# Moment closure for affine cluster rates and its failure for edge-limited oxygen platelets

## Statements

Clusters of $n\ge s$ atoms, with smallest size $s\ge2$, have number densities $f_n\ge0$. A cluster captures single atoms at the rate $a_n$ and emits them at the rate $b_n$, and new clusters form at the rate $I$ per volume:

$$\frac{df_n}{dt}=J_{n-1}-J_n,\qquad J_n=a_nf_n-b_{n+1}f_{n+1}\quad(n\ge s),\qquad J_{s-1}=I-b_sf_s. \tag{1}$$

The rates grow at most as a power of $n$. The densities decay faster than every power, uniformly in time, so that sums may be rearranged. Define the moments $M_m=\sum_{n\ge s}n^mf_n$, the drift $v_n=a_n-b_n$ and the total jump rate $D_n=a_n+b_n$.

**1. Affine rates close.** If $a_n=\alpha_0+\alpha_1n$ and $b_n=\beta_0+\beta_1n$, then for each integer $m\ge0$

$$\frac{dM_m}{dt}=B_m+\sum_{k=1}^m\binom mk\Big\{[\alpha_0+(-1)^k\beta_0]M_{m-k}+[\alpha_1+(-1)^k\beta_1]M_{m-k+1}\Big\}, \tag{2}$$

$$B_m=s^mI-(s-1)^mb_sf_s .$$

No moment above order $m$ appears. The boundary fluxes $I$ and $b_sf_s$ have to be supplied separately.

**2. Criterion.** Call the hierarchy closed if, for every $m$, the quantity $dM_m/dt-B_m$ is fixed by $M_0,\dots,M_m$ for all distributions. It is closed if and only if $v_n$ is a polynomial of degree at most 1 and $D_n$ one of degree at most 2. If capture is proportional to the monomer concentration and emission is independent of it, closure at two concentrations requires both rates to be affine.

**3. Platelets do not close.** Edge-limited capture gives $a_n\propto\sqrt n$. Away from saturation, no finite set of integer moments then fixes the rate of oxygen uptake.

**4. Size of the failure.** Let $\langle\cdot\rangle$ be the average over clusters, $N=\langle n\rangle$ the mean size and $w=\langle n^2\rangle/N^2-1$ the relative variance. The *mean-size closure* replaces $\langle\sqrt n\rangle$ by $\sqrt N$. Its defect is

$$\delta=1-\rho,\qquad \rho=\langle\sqrt n\rangle/\sqrt N .$$

For a narrow distribution $\delta\simeq w/8$. Far above the critical size and at constant supersaturation, $\delta$ decays as $(\ln N)/N$ after a burst of nucleation. Under a steady source it tends to $1-\sqrt3/2$, and the closure overestimates the stored oxygen by a factor that tends to $4/3$.

## Proof of the closure and of the criterion

Multiply (1) by a weight $g_n$ and sum by parts. Extending the emission sum down to $n=s$ gives

$$\frac{d}{dt}\sum_{n\ge s}g_nf_n=g_sI-g_{s-1}b_sf_s+\sum_{n\ge s}f_n\,G[g]_n, \tag{3}$$

$$G[g]_n=a_n(g_{n+1}-g_n)+b_n(g_{n-1}-g_n).$$

For $g_n=n^m$ the binomial theorem yields

$$G[n^m]=\sum_{k=1}^m\binom mk\,[a_n+(-1)^kb_n]\,n^{m-k}.$$

Inserting affine rates proves (2). Terms with odd $k$ contain $v_n$, and terms with even $k\ge2$ contain $D_n$. The degrees in statement 2 therefore keep $G[n^m]$ at degree $m$ or below, which proves sufficiency. A term $cn^2$ in the drift instead brings in $mcM_{m+1}$.

Necessity rests on a lemma: a sum $\sum g_nf_n$ is fixed by $M_0,\dots,M_m$ if and only if $g_n$ is a polynomial of degree at most $m$. For such a polynomial the sum is a linear combination of these moments. For the converse, take a distribution positive at the sizes $n,\dots,n+m+1$ and add $\epsilon(-1)^j\binom{m+1}{j}$ to $f_{n+j}$, with small $\epsilon$. The moments up to order $m$ are unchanged. The sum changes by $\pm\epsilon\,\Delta^{m+1}g_n$, where $\Delta$ is the forward difference. This must vanish for every $n$, so $g_n$ is such a polynomial.

Applying the lemma to $G[n]=v_n$ and $G[n^2]=2nv_n+D_n$ gives the two degrees. Finally, the difference of the drifts at two concentrations is proportional to $a_n$. If both drifts are affine, so is $a_n$, and hence so is $b_n$.

## Platelet model and dimensional analysis

A platelet is a disc holding $\sigma$ oxygen atoms per area, so its radius is $r=\sqrt{n/\pi\sigma}$. The dissolved oxygen has a uniform, constant concentration $C$. The rim captures atoms at the rate $a_n=2\pi r\kappa C$, where $\kappa$ has the dimension of area per time.

With a line energy $\lambda$, the rim energy $2\pi r\lambda$ raises the chemical potential per atom by $k_BT\gamma/\sqrt n$, with $\gamma$ given below. The emission law of the model is the linear Gibbs–Thomson form $b_n=2\pi r\kappa C_e(1+\gamma/\sqrt n)$, where $C_e$ is the solubility at a straight edge.

The seven quantities $t,\kappa,\sigma,\lambda,k_BT,C,C_e$ involve length, time and energy, so they form four dimensionless groups. One of them, $C_e\sigma^{-3/2}$, is absorbed in the unit of time, because $\kappa$ enters through the products $\kappa C$ and $\kappa C_e$. The remaining three are

$$\tau=\frac{t}{t_0},\quad t_0=\frac{\sqrt{\sigma/\pi}}{2\kappa C_e};\qquad S=\frac{C}{C_e};\qquad \gamma=\frac{\lambda\sqrt{\pi/\sigma}}{k_BT}.$$

From here on rates are in units of $1/t_0$, and a dot means $d/d\tau$. Then $a_n=S\sqrt n$ and $b_n=\sqrt n+\gamma$, and (3) gives

$$\dot M_1=B_1+(S-1)M_{1/2}-\gamma M_0,$$

$$\dot M_2=B_2+2(S-1)M_{3/2}-2\gamma M_1+(S+1)M_{1/2}+\gamma M_0. \tag{4}$$

By the mean value theorem, $\Delta^k\sqrt n$ equals the $k$th derivative of the square root at an intermediate point, and this is nonzero. By the lemma, no finite set of integer moments fixes $M_{1/2}$, which proves statement 3. At $S=1$ the first equation closes, but the second retains $2M_{1/2}$.

For $S>1$ put $u=\sqrt n$. Then

$$v=(S-1)(u-u_c),\qquad D=(S-1)(\theta u+u_c),\qquad u_c=\frac{\gamma}{S-1},\qquad \theta=\frac{S+1}{S-1}.$$

The drift changes sign at the critical size $n_c=u_c^2$.

## Narrow and broad distributions

Let $x=n/N$, so that $\langle x\rangle=1$, and let $\mu_k=\langle(x-1)^k\rangle$, so that $\mu_2=w$. Jensen's inequality gives $\rho\le1$. Hölder's inequality gives $1\le\langle x^{1/2}\rangle^{2/3}\langle x^2\rangle^{1/3}$. Hence

$$(1+w)^{-1/2}\le\rho\le1 .$$

**Small $w$.** With $z=\sqrt x$, expansion of both sides verifies

$$z=1+\frac{x-1}{2}-\frac{(x-1)^2}{8}+\frac{(x-1)^3}{16}-\frac{(z-1)^4(z^2+4z+5)}{16}.$$

Since $z^2+4z+5\le5(z+1)^4$, averaging gives

$$\delta=\frac w8-\frac{\mu_3}{16}+R,\qquad 0\le R\le\frac{5\mu_4}{16}. \tag{5}$$

"Narrow" means $w\ll1$ with $\mu_k=O(w^{k/2})$. The leading term $w/8$ is then independent of the shape.

**Large $w$.** Treat $x$ as continuous and compare two shapes with equal $N$ and $w$. The gamma density is proportional to $x^{1/w-1}e^{-x/w}$. The lognormal density has $\langle x^p\rangle=(1+w)^{p(p-1)/2}$. The gamma entries below follow from Euler's integral, Stirling's series and the expansion of $\Gamma$ about $1/2$ and $1$. The lognormal entries follow from the binomial series.

| Shape | $\rho$ | $w\ll1$ | $w\gg1$ |
|---|---|---|---|
| gamma | $\sqrt w\,\Gamma(1/w+1/2)/\Gamma(1/w)$ | $1-w/8+w^2/128$ | $\sqrt{\pi/w}\,[1-(2\ln2)/w]$ |
| lognormal | $(1+w)^{-1/8}$ | $1-w/8+9w^2/128$ | $w^{-1/8}[1-1/(8w)]$ |

At small $w$ the two differ by $w^2/16$, a fraction $w/2$ of the defect.  At $w=1$ the defects are 0.114 (gamma) and 0.0830 (lognormal). At large $w$ even the exponent depends on the shape.

## Distance from the critical size

Set the boundary terms to zero and write $U=\sqrt N$. Equation (4) becomes $\dot N=(S-1)(\rho U-u_c)$, and the closure puts $\rho=1$. The excess of the closure's rate over the true rate, divided by the closure's rate, is

$$E=\frac{\delta}{1-u_c/U}. \tag{6}$$

For $N\gg n_c$, $E\simeq\delta(1+u_c/U)$. For $N\ll n_c$, $E\simeq-\delta(U/u_c)(1+U/u_c)$; the error is suppressed because the drift is dominated by the constant $-\gamma$, which is affine.

Between these regimes lies the window $n_c<N<n_c/\rho^2$, in which the closure predicts growth while the mean size falls. For a narrow distribution its relative width is $w/4$ to leading order.

For $\lvert E\rvert\ll1$, integration of $\dot N=v(N)$ from $N_0=u_0^2$ gives

$$\tau=\frac{2}{S-1}\left[U-u_0+u_c\ln\frac{y}{y_0}\right],\qquad y=U-u_c,\quad y_0=u_0-u_c. \tag{7}$$

For $u_c\ll u_0$ the bracket is $U-u_0+u_c\ln(U/u_0)$ to first order in $u_c$. The radius thus grows linearly in time, with a logarithmic delay. For $u_c\gg u_0$, expansion of $1/v=-\gamma^{-1}(1+U/u_c+\dots)$ gives dissolution that is linear in $N$ at leading order:

$$\tau\simeq\frac{N_0-N}{\gamma}+\frac{2\,(N_0^{3/2}-N^{3/2})}{3\gamma u_c}.$$

## A burst of nucleation

Let all platelets start at one size $N_0>n_c$, with zero boundary terms. By (3), the variance $V=wN^2$ obeys $\dot V=2\langle(n-N)v\rangle+\langle D\rangle$. For a narrow distribution with $\lvert E\rvert\ll1$, expansion about $N$ gives at leading order

$$\dot N=v(N),\qquad \dot V=2v'(N)V+D(N).$$

These combine to $d(V/v^2)/dN=D/v^3$. Integration in the variable $y$ gives

$$V=y^2\left[2\theta\ln\frac y{y_0}+2(2\theta+1)u_c\left(\frac1{y_0}-\frac1y\right)+(\theta+1)u_c^2\left(\frac1{y_0^2}-\frac1{y^2}\right)\right]. \tag{8}$$

To first order in $u_c$,

$$V\simeq\theta N\ln\frac N{N_0}+2u_cU\left[(3\theta+1)\left(\frac U{u_0}-1\right)-\theta\ln\frac N{N_0}\right].$$

For $u_c\ll u_0$, equation (5) then gives

$$\delta\simeq\frac{\theta}{8N}\ln\frac N{N_0}. \tag{9}$$

This defect rises to the maximum $\theta/(8eN_0)$ at $N=eN_0$ and then decays as $(\ln N)/N$. The narrowness premise thus requires $\theta\ll N_0$.

The supersaturation enters (9) through $\theta=1+2/(S-1)$. For $S\gg1$, $\theta\simeq1+2/S$, and the spread comes from the randomness of capture. For $S-1\ll1$, $\theta\simeq2/(S-1)$, because capture and emission nearly cancel in the drift but add in $D$. The two terms of $\theta$ are equal at $S=3$. The drift at $N_0$ vanishes at $S=1+\gamma/u_0$, where $u_c=u_0$.

The factor $\theta$ also enters the number of forward Euler steps needed to solve (1). A forward Euler step $\Delta\tau$ multiplies $f_n$ by $1-\Delta\tau D_n$ and adds nonnegative terms. Keeping all nonnegative data nonnegative requires $\Delta\tau\le1/D_n$ throughout the grid. With a fixed step, a grid that reaches size $N$ needs at least $\tau D(N)$ steps. This count tends to $2\theta N$ for $U\gg u_0\gg u_c$.

## A source of finite duration

Let platelets enter at the size $s=N_0>n_c$ with a constant net flux $Q$. Assume that each follows the drift, $\dot u=(S-1)(1-u_c/u)/2$, without random spreading. While the source is on, ages are uniformly distributed, so the density in $u$ is proportional to $1/\dot u$. If the oldest platelets have reached $u_1$,

$$\rho=\frac{K_1}{\sqrt{K_0K_2}},\qquad K_p=\int_{u_0}^{u_1}\frac{u^{p+1}\,du}{u-u_c}. \tag{10}$$

In the limit $u_c/u_0\to0$ the density in $u$ is uniform, both during and after the source. Let $W$ be its width, $\bar u$ its centre and $h=W/2\bar u$. Then $N=\bar u^2(1+h^2/3)$ and

$$\delta=1-(1+h^2/3)^{-1/2}.$$

**Short source.** A duration $\tau_p$ gives $W=(S-1)\tau_p/2$. For $h\ll1$, $\delta\simeq h^2/6-h^4/24$, with leading term $W^2/(24N)$. This equals the burst defect (9) at

$$\tau_p^*=\frac{2}{S-1}\sqrt{3\theta\ln(N/N_0)}. \tag{11}$$

For longer sources the spread of birth times contributes more than random capture and emission do.

**Steady source.** Here $h=(u_1-u_0)/(u_1+u_0)$, and for $u_1\gg u_0$

$$\delta\simeq1-\frac{\sqrt3}{2}-\frac{\sqrt3}{4}\,\frac{u_0}{u_1}.$$

In this limit $M_0=Q\tau$, and integrating $u^2$ over ages gives $M_1=Q(S-1)^2\tau^3/12$. The closure instead solves $\dot M_1=(S-1)\sqrt{M_0M_1}$, whose growing solution is $Q(S-1)^2\tau^3/9$. The ratio is $4/3$, which completes statement 4.

**Half-integer moments.** With constant $\dot u$ the drift model closes on $M_0,M_{1/2},M_1$:

$$\dot M_0=Q,\qquad \dot M_{1/2}=u_0Q+\tfrac12(S-1)M_0,\qquad \dot M_1=N_0Q+(S-1)M_{1/2}.$$

For the discrete chain, Taylor expansion of $\sqrt{n\pm1}$ in (3) gives

$$G[\sqrt n]=\frac{S-1}{2}\left[1-\frac{u_c}{u}-\frac{\theta}{4u^2}+O(u^{-3})\right].$$

The corrections bring in $M_{-1/2}$ and $M_{-1}$, so the hierarchy reopens toward negative orders. The line-energy term $u_c/u$ exceeds the jump term $\theta/4u^2$ for $u>u_\times=(S+1)/(4\gamma)$.

## Numbers for a model platelet

The assumed parameters are $\sigma$ = 10 nm⁻², $\lambda$ = 1 eV/nm, $\kappa$ = 10⁻¹¹ cm²/s and $C_e$ = 2 × 10¹⁷ cm⁻³. The results below belong to this model. The conditions are $T$ = 1400 K, $C$ = 3 × 10¹⁷ cm⁻³ and $N_0$ = 1000.

These give $t_0$ = 4.46 s, $S$ = 1.50, $\gamma$ = 4.65, $\theta$ = 5 and $n_c$ = 86.3. A positive drift at $N_0$ requires $S$ > 1.15. Since $u_\times$ = 0.135 is below 1, the line-energy term is the larger of the two corrections at every size.

The ratio $u_c/u_0$ is 0.294, and the table retains $u_c$. It uses (7) for the time, (8) for $w$, $\delta=w/8$ for the burst and (6) for $E$. The last column is (10) at the same time, that is, with $u_1=\sqrt N$.

| $N$ | $r$ (nm) | $t$ (s) | $w$, burst | $\delta$, burst | $E$, burst | $\delta$, steady source |
|---|---|---|---|---|---|---|
| 3000 | 9.77 | 531 | 0.00289 | 3.61 × 10⁻⁴ | 4.35 × 10⁻⁴ | 0.0120 |
| 30000 | 30.9 | 2860 | 8.62 × 10⁻⁴ | 1.08 × 10⁻⁴ | 1.14 × 10⁻⁴ | 0.0760 |
| 10⁶ | 178 | 1.79 × 10⁴ | 4.70 × 10⁻⁵ | 5.88 × 10⁻⁶ | 5.93 × 10⁻⁶ | 0.126 |

In each row the burst has $w$ below one part in a hundred and $E$ below one part in a thousand, as the premises of (8) require. The steady-source defect is more than ten times the burst defect in each row. Down the table the burst defect falls, while the steady-source defect rises toward $1-\sqrt3/2$ = 0.134.

The two histories move apart by orders of magnitude as the platelets grow: the burst defect passes through a maximum and decays, while the steady-source defect levels off toward $1-\sqrt3/2$. The figure shows $\delta$ against the mean size $N$ of the burst, with the steady source taken at the same time ($u_1=\sqrt N$), for $S$ = 1.50, $\gamma$ = 4.65 and $N_0$ = 1000. The limit (9), which neglects $u_c$, follows the shape of the burst curve but lies below it.

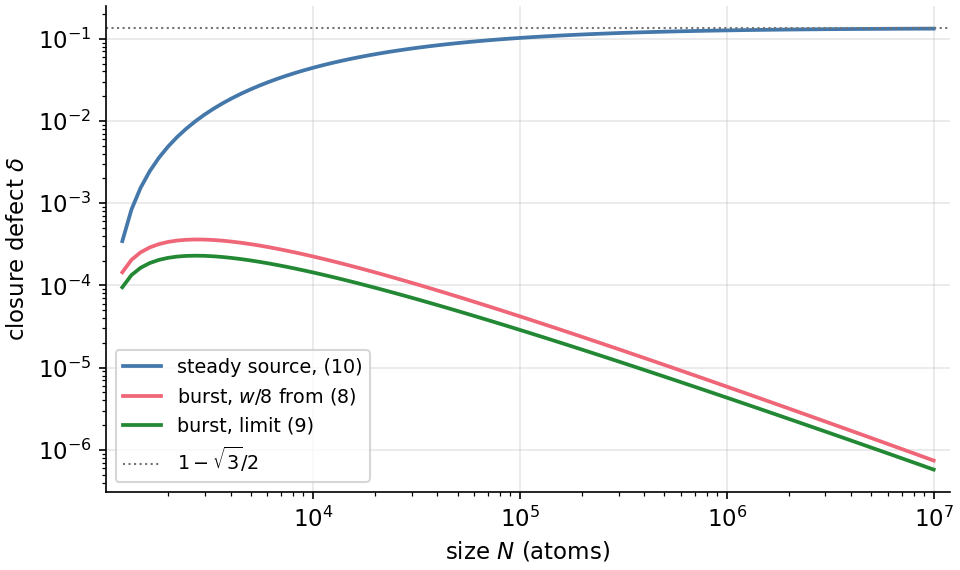

For the last row, the leading-order estimate (11) puts the crossover between the two kinds of broadening at a source duration of 182 s. Reaching that row with fixed, positivity-preserving forward Euler steps on (1) takes at least 1.01 × 10⁷ steps.